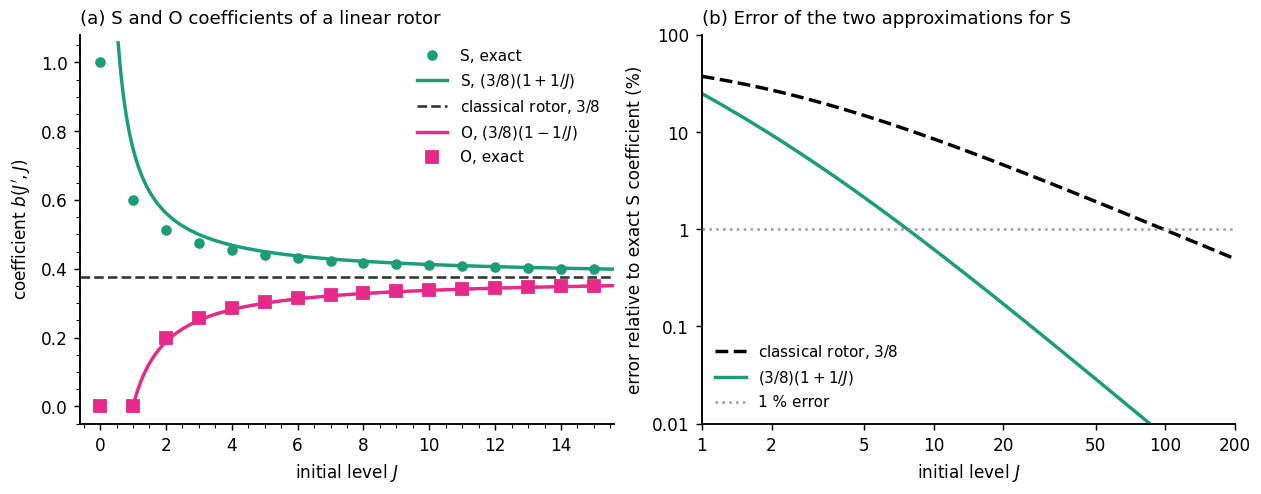

Rigid linear molecule, light far from resonance, exact formula. Each coefficient $b(J',J)$ is the share of the orientation-dependent Raman scattering that takes the molecule from rotational level $J$ to level $J'$. S means two levels up, O means two levels down; the rest stays in $J$.

**Panel (a), the points.** A classical rotor would give S and O equal shares, the dashed line. Here every teal point lies above it and every magenta square below. Why should up beat down?

Idea: count states. Level $J$ consists of $2J+1$ states, which differ in how the rotation is oriented in space. Between any two states, the strength is the same in both directions. So the levels $J$ and $J+2$ share one total strength, summed over all pairs of states. But $b$ is an average over the *starting* states: going up, I divide that total by $2J+1$; coming back down, by $2J+5$. The lower level has fewer states, so its average is larger.

Quick test with levels 2 and 4, which have 5 and 9 states. The up coefficient should be $9/5 = 1.8$ times the down one. The teal point at $J=2$ is at about 0.51, so the way back should have

$$0.51/1.8 \approx 0.28.$$

The way back starts from $J=4$, so that is the magenta square to check. It fits.

**Panel (a), the curves.** How fast does the imbalance fade? The ratio of the state counts is

$$\frac{2J+5}{2J+1} = 1+\frac{4}{2J+1} \approx 1+\frac{2}{J}$$

for large $J$. Towards the right, the teal and magenta points are almost equally far from the dashed line, so each side takes half of the $2/J$: S is raised by a fraction $1/J$, O is lowered by the same fraction. Those are the two solid curves. (The two partners start two levels apart, but that shifts things only at order $1/J^2$.)

**Panel (b), black dashed curve.** Now I can predict something before looking. If S exceeds $3/8$ by a fraction $1/J$, the classical value should be wrong by 1% when $1/J = 0.01$. I follow the black curve down to the dotted line and read the $J$ below the crossing. The state count passes again, and the classical limit turns out to be a slow one.

**Panel (b), teal curve.** This is what remains after the $1/J$ correction. It is steeper: about 0.17% at $J=20$, and 0.01% near $J=85$. The error drops by a factor of 17 while $J$ grows by 4.25, and $4.25^2 \approx 18$. So the remainder falls nearly as $1/J^2$.

To see what that one extra term buys, compare where the two curves cross the dotted line.